# Built-in fields in periodic polar multilayers

**Conventions.** Layers are planar and uniform, stacked along $z$. SI units are used, with $e>0$. Layer $j$ has thickness $L_j$, relative permittivity $\varepsilon_j$ along $z$ and zero-field polarisation $P_j$ (spontaneous plus piezoelectric) at its fixed strain. The response is linear:

$$D_j=\varepsilon_0\varepsilon_jE_j+P_j .$$

Fields and polarisations are $z$ components, and $E=-d\phi/dz$.

## Problem 1. Fields in a general period

A period holds any number of layers and no free charge. The potential $\phi$ repeats with the period. Find every $E_j$.

**Solution.** Without free charge, Gauss's law gives $dD/dz=0$, so one value $D$ holds in all layers:

$$E_j=\frac{D-P_j}{\varepsilon_0\varepsilon_j}.$$

A periodic potential means zero net voltage per period, $\sum_kE_kL_k=0$. Inserting the fields gives

$$D=\frac{\sum_kP_kL_k/\varepsilon_k}{\sum_kL_k/\varepsilon_k}.$$

Hence

$$\boxed{E_j=\frac{\sum_kP_kL_k/\varepsilon_k-P_j\sum_kL_k/\varepsilon_k}{\varepsilon_0\varepsilon_j\sum_kL_k/\varepsilon_k}}
=\frac{\sum_k(P_k-P_j)L_k/\varepsilon_k}{\varepsilon_0\varepsilon_j\sum_kL_k/\varepsilon_k}.$$

The second form contains differences of polarisation alone. A constant added to all $P_k$ leaves the fields unchanged.

## Problem 2. Two layers

The period consists of an interlayer $a$ and a spacer $g$. The $z$ axis is chosen so that $\Delta P=P_g-P_a>0$. Find both fields and the potential drop $V_0=E_aL_a$ across the interlayer.

**Solution.** For $j=a$ the term $k=a$ vanishes from the difference form:

$$E_a=\frac{\Delta P\,L_g/\varepsilon_g}{\varepsilon_0\varepsilon_a(L_a/\varepsilon_a+L_g/\varepsilon_g)}
=\frac{\Delta P\,L_g}{\varepsilon_0(\varepsilon_aL_g+\varepsilon_gL_a)}.$$

Zero net voltage gives $E_g=-E_aL_a/L_g$. The drop is

$$V_0=\frac{\Delta P}{\varepsilon_0(\varepsilon_a/L_a+\varepsilon_g/L_g)}.$$

For $L_g\to\infty$ at fixed $L_a$, $E_a\to\Delta P/(\varepsilon_0\varepsilon_a)$ and $E_g\to0$. The product $E_gL_g$ still tends to $-\Delta P\,L_a/(\varepsilon_0\varepsilon_a)$, because the spacer returns the whole drop.

## Problem 3. When does the charge-free solution hold?

The layers are undoped. Band edges follow $-e\phi$, confinement energies are left out, and occupations are those of the limit $T\to0$. The alignment is assumed nested: at each interface both band edges of $g$ lie inside the gap of $a$. The gap of $g$ is $G$. Find the condition for a structure without free carriers.

**Solution.** The potential is linear in each layer, so its extremes lie at the interfaces. Let $V>0$ be the drop across $a$. Electron energies at the high-$z$ face of $a$ are then higher by $eV$ than at the low-$z$ face.

- The lowest conduction edge is that of $g$ at the low-$z$ face.
- The highest valence edge is that of $g$ at the high-$z$ face.

Their separation is

$$\Delta=G-eV .$$

Filled valence states and empty conduction states form the equilibrium if $\Delta\ge0$. With $V=V_0$ and the lengths

$$\lambda_j=\frac{\varepsilon_0\varepsilon_jG}{e\,\Delta P},$$

one has $eV_0/G=(\lambda_a/L_a+\lambda_g/L_g)^{-1}$. The condition becomes

$$\frac{\lambda_a}{L_a}+\frac{\lambda_g}{L_g}\ge1 .$$

If $L_g>\lambda_g$, equality defines a threshold thickness

$$L_a^*=\frac{\lambda_aL_g}{L_g-\lambda_g}.$$

If $L_g\le\lambda_g$, the condition holds for every finite $L_a$.

## Problem 4. The drop beyond threshold

Let $L_g>\lambda_g$ and $L_a>L_a^*$. Carriers are modelled as charge sheets in the interface planes, with no filling energy above the band edges. Find the drop $V$ and the sheet density $n_s$ of transferred electrons.

**Solution.** Without carriers the drop would be $V_0>G/e$, and empty conduction states would lie below filled valence states. Electrons therefore move to the low-$z$ face of $a$ and leave holes at the high-$z$ face. With both carriers present, equilibrium puts the two edges at one Fermi level. Thus $\Delta=0$ and

$$V=G/e .$$

At the low-$z$ face Gauss's law reads $D_a-D_g=-en_s$. With $E_a=V/L_a$ and $E_g=-V/L_g$,

$$en_s=\Delta P-\varepsilon_0V\left(\frac{\varepsilon_a}{L_a}+\frac{\varepsilon_g}{L_g}\right),$$

$$n_s=\frac{\Delta P}{e}\left(1-\frac{\lambda_a}{L_a}-\frac{\lambda_g}{L_g}\right).$$

This is positive beyond threshold and zero at threshold. Together with Problem 3, the drop in this model is

$$\boxed{V=\min(V_0,\,G/e)} .$$

The bound is set by the gap of $g$, the narrower one in the nested alignment.

## Problem 5. AlN interlayers repeated in GaN

Take $a$ = AlN with $L_a=$ 2 nm and $g$ = GaN with $L_g=$ 20 nm, undoped. Use the assumed polarisation difference $\Delta P=$ 0.1 C/m². The compiled bulk values are $\varepsilon_a=$ 9.21 (Feneberg 2013), $\varepsilon_g=$ 10.4 (Ioffe Institute) and $G=$ 3.44 eV (Wing 2021). The model assigns them to the strained layers. Find the fields, the drop and the threshold, then $n_s$ for an interlayer of 5 nm.

**Solution.** Problem 2 gives

| quantity | value |
|---|---|
| $E_a$ | 1.10 V/nm |
| $E_g$ | −0.110 V/nm |
| $V_0$ | 2.20 V |
| $\Delta=G-eV_0$ | 1.24 eV |

The positive $\Delta$ confirms the charge-free solution. The characteristic lengths are $\lambda_a=$ 2.81 nm and $\lambda_g=$ 3.17 nm, so

$$L_a^*=3.33\ \text{nm}.$$

The 5 nm interlayer exceeds this threshold. Its drop is pinned at $G/e=$ 3.44 V, and the transferred density is $n_s=$ 1.75 × 10¹³ cm⁻². These are results of the model with the assumed $\Delta P$.

Interlayer thickness $L_a$ is varied in the plot of the potential drop across AlN, with $L_g=$ 20 nm and $\Delta P=$ 0.1 C/m² held fixed. The drop $V$ follows the charge-free $V_0$ up to $L_a^*$ and stays at $G/e$ beyond it, while $V_0$ alone would keep rising.

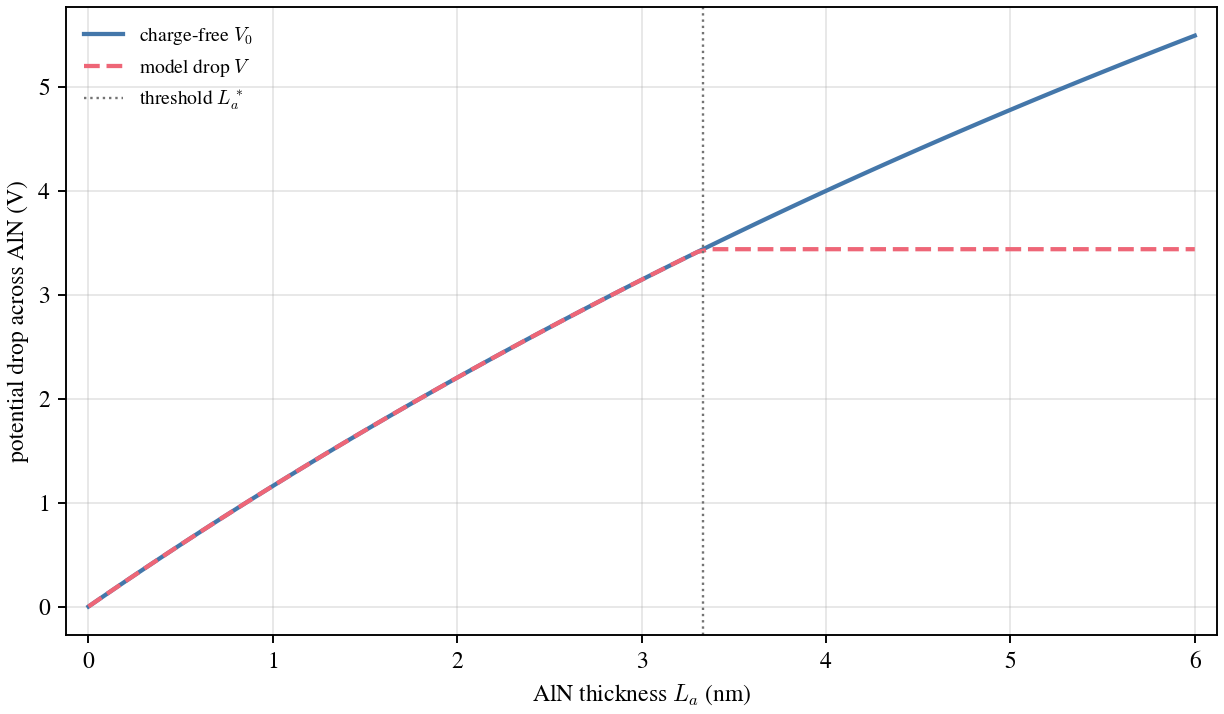

## Problem 6. One AlN interlayer in a GaN tunnel junction

A single AlN interlayer of the same thickness, $L_a=$ 2 nm, separates n-GaN on the low-$z$ side from p-GaN on the high-$z$ side. Both sides have the ionised dopant density $N=$ 5 × 10¹⁹ cm⁻³. At zero bias the Fermi level is assumed to lie at the conduction edge of neutral n-GaN and at the valence edge of neutral p-GaN. Use full depletion, the band alignment of Problem 3 and the constants of Problem 5. Find the length of the forbidden region at the Fermi energy.

**Solution.** The periodic-voltage condition is now replaced by the Fermi-level condition: the total drop from n to p is $G/e$. Continuity of $D$ at the two AlN faces remains.

Equal doping and equal $D$ at both faces give equal depletion widths $w$. The GaN field at each face is

$$F=\frac{eNw}{\varepsilon_0\varepsilon_g}.$$

Continuity, $\varepsilon_0\varepsilon_aE_a+P_a=\varepsilon_0\varepsilon_gF+P_g$, gives

$$E_a=\frac{\Delta P+eNw}{\varepsilon_0\varepsilon_a}.$$

Each depletion layer has a linear field and contributes $Fw/2$. The total drop is therefore

$$\frac{eNw^2}{\varepsilon_0\varepsilon_g}+\frac{(\Delta P+eNw)L_a}{\varepsilon_0\varepsilon_a}=\frac Ge .$$

With $w_0^2=\varepsilon_0\varepsilon_gG/(e^2N)$ this becomes

$$w^2+\frac{\varepsilon_g}{\varepsilon_a}L_aw-w_0^2\left(1-\frac{L_a}{\lambda_a}\right)=0 .$$

For $L_a\le\lambda_a$ the non-negative root is

$$w=-\frac{\varepsilon_gL_a}{2\varepsilon_a}+\sqrt{\left(\frac{\varepsilon_gL_a}{2\varepsilon_a}\right)^2+w_0^2\left(1-\frac{L_a}{\lambda_a}\right)} .$$

The numbers are $w=$ 2.42 nm and $E_a=$ 1.46 V/nm. AlN carries 2.93 V of the drop, and the two GaN depletion layers together carry 0.511 V.

The potential falls monotonically from n to p. The Fermi energy therefore lies inside the local gap from one depletion edge to the other. The forbidden length is

$$2w+L_a=6.85\ \text{nm}.$$

Setting $L_a=0$ gives $2w_0=$ 12.6 nm for the same doping. In this model the interlayer shortens the tunnel path.

At $L_a=\lambda_a=$ 2.81 nm the depletion width vanishes. The AlN field is then $\Delta P/(\varepsilon_0\varepsilon_a)$, the thick-spacer limit of Problem 2, and the polarisation alone supplies the full drop $G/e$.